A 3j symbol is an integer times the square root of a rational. Evaluating it without error rests on the assumption that its alternating sum is added in integers.

Where the assumption enters

Take Condon–Shortley phases, m₁ + m₂ + m₃ = 0, and j₁, j₂, j₃ obeying the triangle rule with integer sum J. Define aᵢ = J − 2jᵢ. Racah's formula sums the fractions (−1)^z/D(z), with

D(z) = z!(a₃−z)! · (j₁−m₁−z)!(a₂−j₁+m₁+z)! · (j₂+m₂−z)!(a₁−j₂−m₂+z)!,

over all integers z that leave no argument negative. Multiplying by a₁!a₂!a₃! turns each pair of factorials into a binomial coefficient C, and the formula becomes

(j₁ j₂ j₃; m₁ m₂ m₃) = (−1)^(j₁−j₂−m₃) S √R,

S = Σ (−1)^z C(a₃, z) C(a₂, j₁−m₁−z) C(a₁, j₂+m₂−z),

R = Πᵢ[(jᵢ+mᵢ)!(jᵢ−mᵢ)!] / [(J+1)! a₁! a₂! a₃!].

S is an integer, and no prime in R exceeds J + 1. R is factorised with Legendre's formula: a prime p occurs Σ floor(N/pʳ) times in N!, summed over r ≥ 1. The assumption enters in S, where terms of opposite sign cancel.

The first correction

Suppose instead that Racah's n fractions are each rounded once and added in order of rising z. Use binary floating point with a P-bit significand, rounding to nearest and no underflow, and keep D and R unrounded. Each rounding then has a relative error of magnitude at most u = 2^(−P).

Let tᵢ be the terms of S and sᵢ their partial sums; the common factor a₁!a₂!a₃! leaves relative errors unchanged. Rounding term i multiplies it by 1 + δᵢ. The addition that forms sᵢ multiplies everything summed so far by 1 + εᵢ. Expanding the products gives

ΔS = Σ tᵢδᵢ + Σ′ sᵢεᵢ + O(u²),

where Σ′ starts at i = 2. For S ≠ 0, to first order,

|ΔS/S| ≤ Bu, with B = (Σ|tᵢ| + Σ′|sᵢ|)/|S|.

Cancellation amplifies the term errors by up to κ = Σ|tᵢ|/|S|, a loss of log₁₀κ decimal digits. This exceeds log₁₀(largest |tᵢ|/|S|) by at most log₁₀n.

For (j j j; 0 0 0) with even j, the largest term has magnitude C(j, j/2)³, while Dixon's identity gives |S| = (3j/2)!/[(j/2)!]³. Stirling's formula then yields log₁₀κ = (3j/2) log₁₀(4/3) + O(log j), or 0.19 digits per unit of j.

The loss grows almost linearly with j: the points, log₁₀κ from the exact sums for (j j j; 0 0 0), lie just below the line of the leading term. The horizontal lines mark the P log₁₀2 digits carried in single precision (P = 24) and double precision (P = 53). The leading term reaches them at j ≈ 39 and j ≈ 85, where κu is of order one and the bound no longer guarantees a single correct digit.

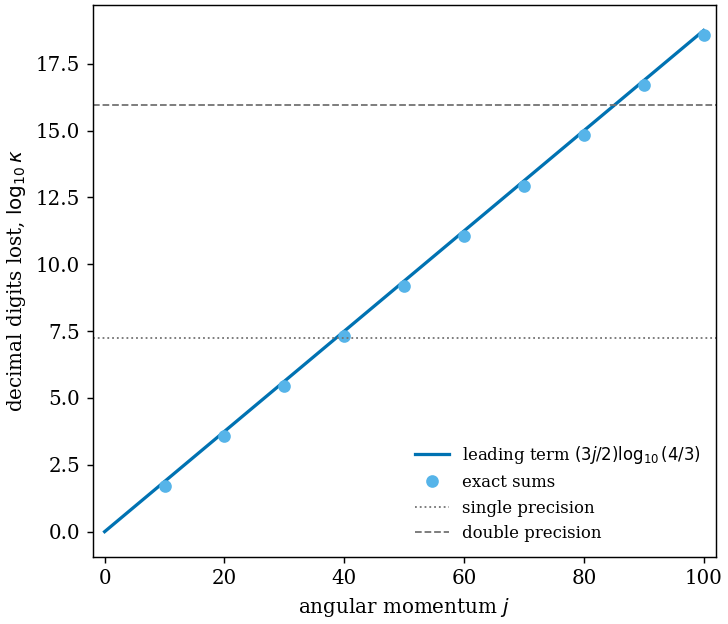

Size in the f shell of Nd³⁺

For orbitals with l = 3, the angular factors of the Coulomb integrals are the Slater coefficients

cᵏ(m, m′) = 7(−1)^m (3 k 3; 0 0 0)(3 k 3; −m, m−m′, m′), k = 0, 2, 4, 6.

For k = 0 and 6 each sum has one term, so κ = 1. Scanning the nonzero sums for k = 2 and 4 gives a maximum κ = 13.8, or 1.1 digits, reached in c⁴(1, 1). Its two symbols are:

(3 4 3; −1 0 1): S = 36 − 32 + 1 = 5, R = 1/(2·3²·5²·7·11), B = 15.6.

(3 4 3; 0 0 0): S = −16 + 72 − 16 = 40, R = 1/(2⁵·5²·7·11), B = 5.0.

Together they give c⁴(1, 1) = 1/33. Their relative errors add to first order, so the correction is at most 20.6u of this value: 1.2 × 10⁻⁶ in single precision (P = 24) and 2.3 × 10⁻¹⁵ in double precision (P = 53). Carrying out the single-precision roundings on the first sum gives a relative error of −6.0 × 10⁻⁸, within its bound of 9.3 × 10⁻⁷.

The binomial form removes this error. Since Σ|tᵢ| ≤ 2^(a₁+a₂+a₃) = 2^J and J ≤ 12 in the f shell, every product of tabulated binomials and every partial sum is an integer that single precision holds without rounding.